\subsection*{Notes on the statement}

\paragraph{Where the single integral comes from.}
Take a classical system in canonical equilibrium, with positions $x$, potential energy $V(x)$ and a collective variable $\xi(x)$ that has the dimension of length and ranges over the real line. Write $\theta=k_{\mathrm B}T=1/\beta$; the plain letter $k$ is a spring constant. The free-energy profile $F$ is defined by
\begin{equation}
e^{-\beta F(s)}=K\int\delta\bigl(\xi(x)-s\bigr)\,e^{-\beta V(x)}\,dx ,
\end{equation}
where the constant $K$ fixes the zero of $F$. Add the restraint $k(\xi-z)^2/2$, with $k>0$ and centre $z$. Insert $1=\int\delta(\xi-s)\,ds$ in the configuration integral and integrate over $x$ first. The delta function turns $\xi$ into $s$ in the restraint, which then leaves the $x$ integral, so no Jacobian appears outside $F$. Up to a term independent of $z$ and $k$, the restrained free energy is
\begin{equation}\label{eq:def}
A_k(z)=-\theta\ln\int e^{-\beta U_z(s)}\,\frac{ds}{\ell},
\qquad U_z(s)=F(s)+\frac k2(s-z)^2 ,
\end{equation}
with $\ell$ an arbitrary fixed length. The average $\langle\cdot\rangle_z$ is taken with the normalised density
\begin{equation}\label{eq:p}
p_z(s)=\ell^{-1}e^{-\beta[U_z(s)-A_k(z)]} .
\end{equation}

\paragraph{What ``up to a constant'' hides.}
For $F=0$ the density is a Gaussian of variance $\sigma^2=\theta/k$, and \eqref{eq:def} equals
\begin{equation}
C_k=-\frac{\theta}{2}\ln\frac{2\pi\sigma^2}{\ell^2}.
\end{equation}
This term grows as $(\theta/2)\ln k$, so it must be removed before expanding in $1/k$. It is independent of $z$ and cancels between windows that share the same spring.

\paragraph{What is to be proved.}
Primes denote derivatives, and $F$ and its derivatives are taken at $z$ when no argument is shown. The two claims are the force identity at finite $k$,
\begin{equation}\label{eq:force}
A_k'(z)=k\bigl(z-\langle s\rangle_z\bigr),
\end{equation}
and the stiff-spring expansion
\begin{equation}\label{eq:stiff}
A_k(z)=C_k+F-\frac{F'^2}{2k}+\frac{\theta F''}{2k}+R_k(z),
\qquad R_k=O(k^{-2}),
\end{equation}
for $k\to\infty$ at fixed $z$ and $T$.

\subsection*{First route: differentiation and Gaussian moments}

\paragraph{Why the derivative passes under the integral.}
Let $F$ be continuous and bounded below by $F_{\min}$. The $z$ derivative of the integrand in \eqref{eq:def} is $\beta k(s-z)e^{-\beta U_z}$. Because $(s-z)^2\ge s^2/2-z^2$, its magnitude for $|z|\le z_0$ is at most a constant times $(|s|+z_0)e^{-\beta ks^2/4}$. This bound is integrable and independent of $z$, so dominated convergence permits the interchange:
\begin{equation}
A_k'(z)=-\theta\,
\frac{\int\beta k(s-z)\,e^{-\beta U_z}\,ds}{\int e^{-\beta U_z}\,ds}
=k\bigl(z-\langle s\rangle_z\bigr).
\end{equation}
This is \eqref{eq:force}, obtained without differentiating $F$. The same argument applied to $\langle s\rangle_z$ gives $d\langle s\rangle_z/dz=\beta k\,\mathrm{Var}_z(s)$, and hence
\begin{equation}
A_k''(z)=k-\beta k^2\,\mathrm{Var}_z(s).
\end{equation}
The mean of $s$ in a window thus fixes the slope of $A_k$, and the variance fixes its curvature.

\paragraph{Why distant parts of the profile drop out.}
Put $w=e^{-\beta F}$ and substitute $s=z+\sigma u$. Then
\begin{equation}\label{eq:conv}
e^{-\beta(A_k-C_k)}=\int\varphi(u)\,w(z+\sigma u)\,du,
\qquad \varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}} .
\end{equation}
The spring therefore smooths the Boltzmann factor with a Gaussian. Suppose now that $F$ has four continuous derivatives on some interval $|s-z|\le\varepsilon$. By the Gaussian tail bound, the region $|u|>\varepsilon/\sigma$ contributes at most
\begin{equation}
2\,e^{-\beta F_{\min}}\,e^{-\beta k\varepsilon^2/2}
\end{equation}
to \eqref{eq:conv}, which vanishes faster than any power of $1/k$. The contributions of that region to the moments of $\varphi$ also vanish faster than any power.

\paragraph{Where the half-integer powers go.}
Inside the interval, Taylor's theorem gives
\begin{equation}
w(z+\sigma u)=\sum_{n=0}^{3}\frac{(\sigma u)^n}{n!}\,w^{(n)}(z)
+\frac{(\sigma u)^4}{24}\,w''''(\eta),
\end{equation}
with $\eta$ between $z$ and $z+\sigma u$. The terms $n=1$ and $n=3$ carry $k^{-1/2}$ and $k^{-3/2}$. They are odd in $u$ and integrate to zero over the symmetric interval. The second and fourth moments of $\varphi$ are $1$ and $3$. In the last term $w''''(\eta)$ is bounded and tends to $w''''(z)$ as $\sigma\to0$ at fixed $u$, so dominated convergence yields
\begin{equation}\label{eq:series}
e^{-\beta(A_k-C_k)}=w\left[1+\frac{\sigma^2}{2}\frac{w''}{w}
+\frac{\sigma^4}{8}\frac{w''''}{w}+o(\sigma^4)\right],
\end{equation}
with $w$ and its derivatives taken at $z$.

\paragraph{Taking the logarithm.}
With $f=\beta F$, repeated differentiation of $w=e^{-f}$ gives
\begin{align}
w''/w&=f'^2-f'',\\
w''''/w&=f'^4-6f'^2f''+3f''^2+4f'f'''-f''''.
\end{align}
Expanding the logarithm of the bracket in \eqref{eq:series} to second order,
\begin{equation}
A_k-C_k=F-\frac{\theta\sigma^2}{2}\frac{w''}{w}
-\frac{\theta\sigma^4}{8}\left[\frac{w''''}{w}-\left(\frac{w''}{w}\right)^2\right]+o(\sigma^4).
\end{equation}
The $f'^4$ terms cancel in the square bracket, leaving $-4f'^2f''+2f''^2+4f'f'''-f''''$. Substituting $\sigma^2=\theta/k$ and $f=F/\theta$ gives $A_k-C_k=F+b_1/k+b_2/k^2+o(k^{-2})$, where
\begin{align}
b_1&=-\frac{F'^2}{2}+\frac{\theta F''}{2},\label{eq:b1}\\
b_2&=\frac{F'^2F''}{2}-\frac{\theta F'F'''}{2}-\frac{\theta F''^2}{4}+\frac{\theta^2F''''}{8}.\label{eq:b2}
\end{align}
This proves \eqref{eq:stiff} and identifies the limit of $k^2R_k$ as $b_2$.

\subsection*{Second route: a variational principle with a bounded gap}

\paragraph{The free energy as a minimum.}
Start again from \eqref{eq:def} and \eqref{eq:p}, with new premises. Let $F$ have four continuous derivatives on the whole line, with $|F''|\le M_2$ and $|F''''|\le M_4$ everywhere, and let $k>M_2$. Then $U_z''\ge k-M_2>0$, so $p_z$ is normalisable and has moments of every order. For a smooth, positive, normalised trial density $q$ with finite second moment and entropy, define
\begin{equation}
\Phi_z[q]=\int q(s)\bigl[U_z(s)+\theta\ln\bigl(\ell q(s)\bigr)\bigr]\,ds .
\end{equation}
By \eqref{eq:p}, $U_z=A_k-\theta\ln(\ell p_z)$, and therefore
\begin{equation}
\Phi_z[q]-A_k(z)=\theta\int q\ln\frac{q}{p_z}\,ds .
\end{equation}
The integral is the relative entropy. By Jensen's inequality it is non-negative, and it vanishes for $q=p_z$.

\paragraph{Closing the bound from the other side.}
An upper bound on $A_k$ leaves the size of the gap open. The logarithmic Sobolev inequality of Bakry and \'Emery supplies it: for a density $p\propto e^{-\beta U}$ on the line with $U''\ge\lambda>0$, the relative entropy of $q$ with respect to $p$ is at most $(\theta/2\lambda)\int q\,[\partial_s\ln(q/p)]^2\,ds$. With $\lambda=k-M_2$, and $\langle\cdot\rangle_q$ the average over $q$,
\begin{equation}\label{eq:gap}
0\le\Phi_z[q]-A_k(z)\le
\frac{1}{2(k-M_2)}\left\langle\left(\theta\,\partial_s\ln\frac{q}{p_z}\right)^{2}\right\rangle_{q}.
\end{equation}
Each of the two claims follows from one choice of $q$.

\paragraph{The force identity from a neighbouring window.}
Use $p_z$ as the trial density for the window centred at $z+h$. The two potentials differ by
\begin{equation}
U_{z+h}(s)-U_z(s)=kh(z-s)+\frac{kh^2}{2}.
\end{equation}
It follows that $\Phi_{z+h}[p_z]=A_k(z)+kh(z-\langle s\rangle_z)+kh^2/2$ and that $\theta\,\partial_s\ln(p_z/p_{z+h})=-kh$. Inequality \eqref{eq:gap} becomes
\begin{equation}
-\frac{k^2h^2}{2(k-M_2)}\le
A_k(z+h)-A_k(z)-kh\bigl(z-\langle s\rangle_z\bigr)-\frac{kh^2}{2}\le0 .
\end{equation}
Divide by $h$ and let $h\to0$ from either side. The terms in $h^2$ drop out, so $A_k$ is differentiable and its derivative is \eqref{eq:force}.

\paragraph{The expansion from a displaced Gaussian.}
Now take for $q$ the Gaussian of mean $z+d$ and variance $\sigma^2=\theta/k$. Its spring energy is $kd^2/2+\theta/2$, and its entropy term is $\theta\langle\ln(\ell q)\rangle_q=C_k-\theta/2$. Hence
\begin{equation}
\Phi_z[q]=C_k+\frac{kd^2}{2}+\langle F(s)\rangle_q .
\end{equation}
The first four moments of $s-z$ are $d$, $d^2+\sigma^2$, $d^3+3d\sigma^2$ and $d^4+6d^2\sigma^2+3\sigma^4$. Taylor's theorem applied to $F$ itself gives
\begin{equation}\label{eq:trial}
\Phi_z[q]=C_k+F+\left(F'd+\frac{kd^2}{2}\right)+\frac{F''\sigma^2}{2}+P+r,
\end{equation}
where
\begin{align}
P&=\frac{F''d^2}{2}+\frac{F'''}{6}\bigl(d^3+3d\sigma^2\bigr),\\
|r|&\le Q=\frac{M_4}{24}\bigl(d^4+6d^2\sigma^2+3\sigma^4\bigr).
\end{align}

\paragraph{Why the two corrections have their signs.}
Choose $d=-F'/k$, which minimises the parenthesis in \eqref{eq:trial}. Sliding downhill by $d$ lowers the profile term by $F'^2/k$ and stores half that amount in the spring, for a net change of $-F'^2/(2k)$. The next term, $F''\sigma^2/2=\theta F''/(2k)$, is the curvature averaged over the thermal width of the window. It is positive in a well and negative on a barrier.

\paragraph{Why the trial density loses nothing at first order.}
With this $d$, the terms proportional to $k$ cancel in the logarithmic derivative:
\begin{equation}
\theta\,\partial_s\ln\frac{q}{p_z}=-k(s-z-d)+F'(s)+k(s-z)=F'(s)-F'(z).
\end{equation}
Its magnitude is at most $M_2|s-z|$. By \eqref{eq:gap}, the gap $\Phi_z[q]-A_k$ therefore lies between zero and
\begin{equation}
G=\frac{M_2^2\,(d^2+\sigma^2)}{2(k-M_2)} .
\end{equation}
Subtracting the gap from \eqref{eq:trial} gives the terms displayed in \eqref{eq:stiff}, with
\begin{equation}\label{eq:bounds}
P-Q-G\le R_k\le P+Q .
\end{equation}
Both $d$ and $\sigma^2$ are proportional to $1/k$, so $P$, $Q$ and $G$ are each $O(k^{-2})$. This completes the second proof.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes take classical canonical averages, a variable ranging over the whole line, and a harmonic spring whose stiffness is independent of $z$.

\paragraph{The first route is local.}
For the force identity it assumes a continuous $F$ that is bounded below, and it admits every $k>0$. For the expansion it adds four continuous derivatives near the point $z$. It delivers the coefficient $b_2$, as a statement about the limit $k\to\infty$.

\paragraph{The second route is global.}
It assumes bounds on $F''$ and $F''''$ along the whole line, and $k>M_2$, which makes every $U_z$ strictly convex, as the logarithmic Sobolev inequality used here requires. It delivers the interval \eqref{eq:bounds} at finite $k$. Neither set of premises contains the other. An inverted parabola meets the second set for large enough $k$ and has no lower bound, whereas a profile proportional to $+s^4$ meets the first set and has unbounded curvature.

\paragraph{Where both apply, they agree.}
As $k\to\infty$, $k^2P$ tends to the first two terms of \eqref{eq:b2}, while $k^2Q\to\theta^2M_4/8$ and $k^2G\to\theta M_2^2/2$. Since $|F''''|\le M_4$ and $F''^2\le M_2^2$, the coefficient $b_2$ lies within the limit of the interval \eqref{eq:bounds} multiplied by $k^2$.

\paragraph{Smoothness cannot simply be dropped.}
Take $F(s)=c|s|$ with $c>0$, and put $\gamma=\beta c\sigma$. At $z=0$, completing the square turns \eqref{eq:conv} into $e^{\gamma^2/2}\operatorname{erfc}(\gamma/\sqrt2)$, so that
\begin{equation}
A_k(0)-C_k=c\sqrt{\frac{2\theta}{\pi k}}+O(k^{-1}).
\end{equation}
At the kink the leading correction is of order $k^{-1/2}$. The force identity still holds, by the first route.

\subsection*{Notes on a vacancy hop}

\paragraph{The model.}
Represent an O vacancy hop in yttria-stabilised ZrO$_2$ at $T=1200$~K by a model in which $s$ is the position of the hopping oxygen ion along the line to the vacant site. Take the two sites as equivalent and continue the profile periodically:
\begin{equation}
F(s)=\frac{E_b}{2}\left(1-\cos\frac{2\pi s}{L}\right),
\end{equation}
with an assumed barrier $E_b=0.6$~eV and an assumed hop length $L=2.5$~\AA. The numbers below belong to this model. Here $\theta=103$~meV, and
\begin{equation}
M_2=\frac{E_b}{2}\left(\frac{2\pi}{L}\right)^2,\qquad
M_4=\frac{E_b}{2}\left(\frac{2\pi}{L}\right)^4
\end{equation}
equal $1.89$~eV\,\AA$^{-2}$ and $12.0$~eV\,\AA$^{-4}$. A spring with $k=10$~eV\,\AA$^{-2}$ gives $\sigma=0.102$~\AA. Since $F\ge0$ and $k>M_2$, both routes apply.

\paragraph{The remainder against its bounds.}
The table gives $A_k-C_k-F$ from quadrature of \eqref{eq:conv}, the first-order term from \eqref{eq:b1}, their difference $R_k$, its asymptotic form from \eqref{eq:b2}, and the limits \eqref{eq:bounds}. All entries are in meV.

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
$z$ & $A_k-C_k-F$ & $b_1/k$ & $R_k$ & $b_2/k^2$ & $P-Q-G$ & $P+Q$\\
\hline
$0$ & $8.86$ & $9.80$ & $-0.94$ & $-1.09$ & $-2.45$ & $0.16$\\
$L/4$ & $-26.38$ & $-28.42$ & $2.04$ & $1.86$ & $-1.71$ & $2.55$\\
$L/2$ & $-10.63$ & $-9.80$ & $-0.83$ & $-0.77$ & $-2.45$ & $0.16$\\
\hline
\end{tabular}
\end{center}

In each row $R_k$ lies between the limits. At $L/4$ the curvature vanishes and the first-order correction is the slope term. At the well and the saddle the slope vanishes and it is the curvature term.

The stiffness $k$ is varied in the figure, which shows $k^2R_k$ and the limits \eqref{eq:bounds} multiplied by $k^2$, at $z=L/4$ and $T=1200$~K with the same $E_b$ and $L$. As the spring stiffens, $k^2R_k$ approaches the coefficient $b_2=0.186$~eV$^3$\,\AA$^{-4}$ of the first route. It stays between the limits of the second route throughout, and these move apart as $k$ falls towards $M_2$.

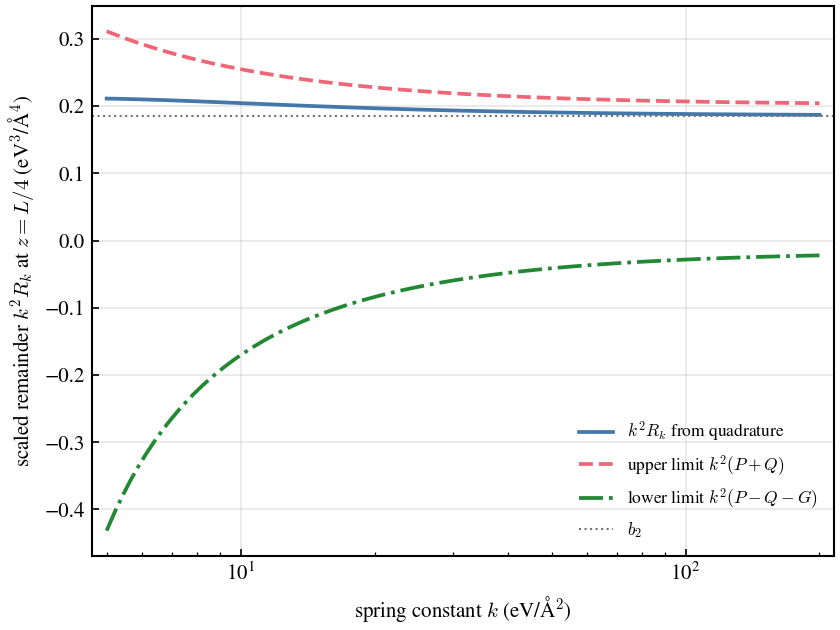

\paragraph{What integrating the spring force returns.}
The curvature is $+M_2$ at the well and $-M_2$ at the saddle. Equations \eqref{eq:force} and \eqref{eq:stiff} then give
\begin{equation}
\int_0^{L/2}k\bigl(z-\langle s\rangle_z\bigr)\,dz
=E_b-\frac{\theta M_2}{k}+R_k(L/2)-R_k(0).
\end{equation}
At both ends $P=0$, and $Q$ and $G$ take the same values, so the difference of the remainders is at most $2Q+G=2.61$~meV in magnitude. The first two terms give $580.4$~meV, and quadrature gives $A_k(L/2)-A_k(0)=580.5$~meV. With fully converged equilibrium averages, the integrated spring force thus falls short of the model barrier by $19.5$~meV, a deficit whose leading term $\theta M_2/k$ is proportional to the temperature and inversely proportional to the stiffness.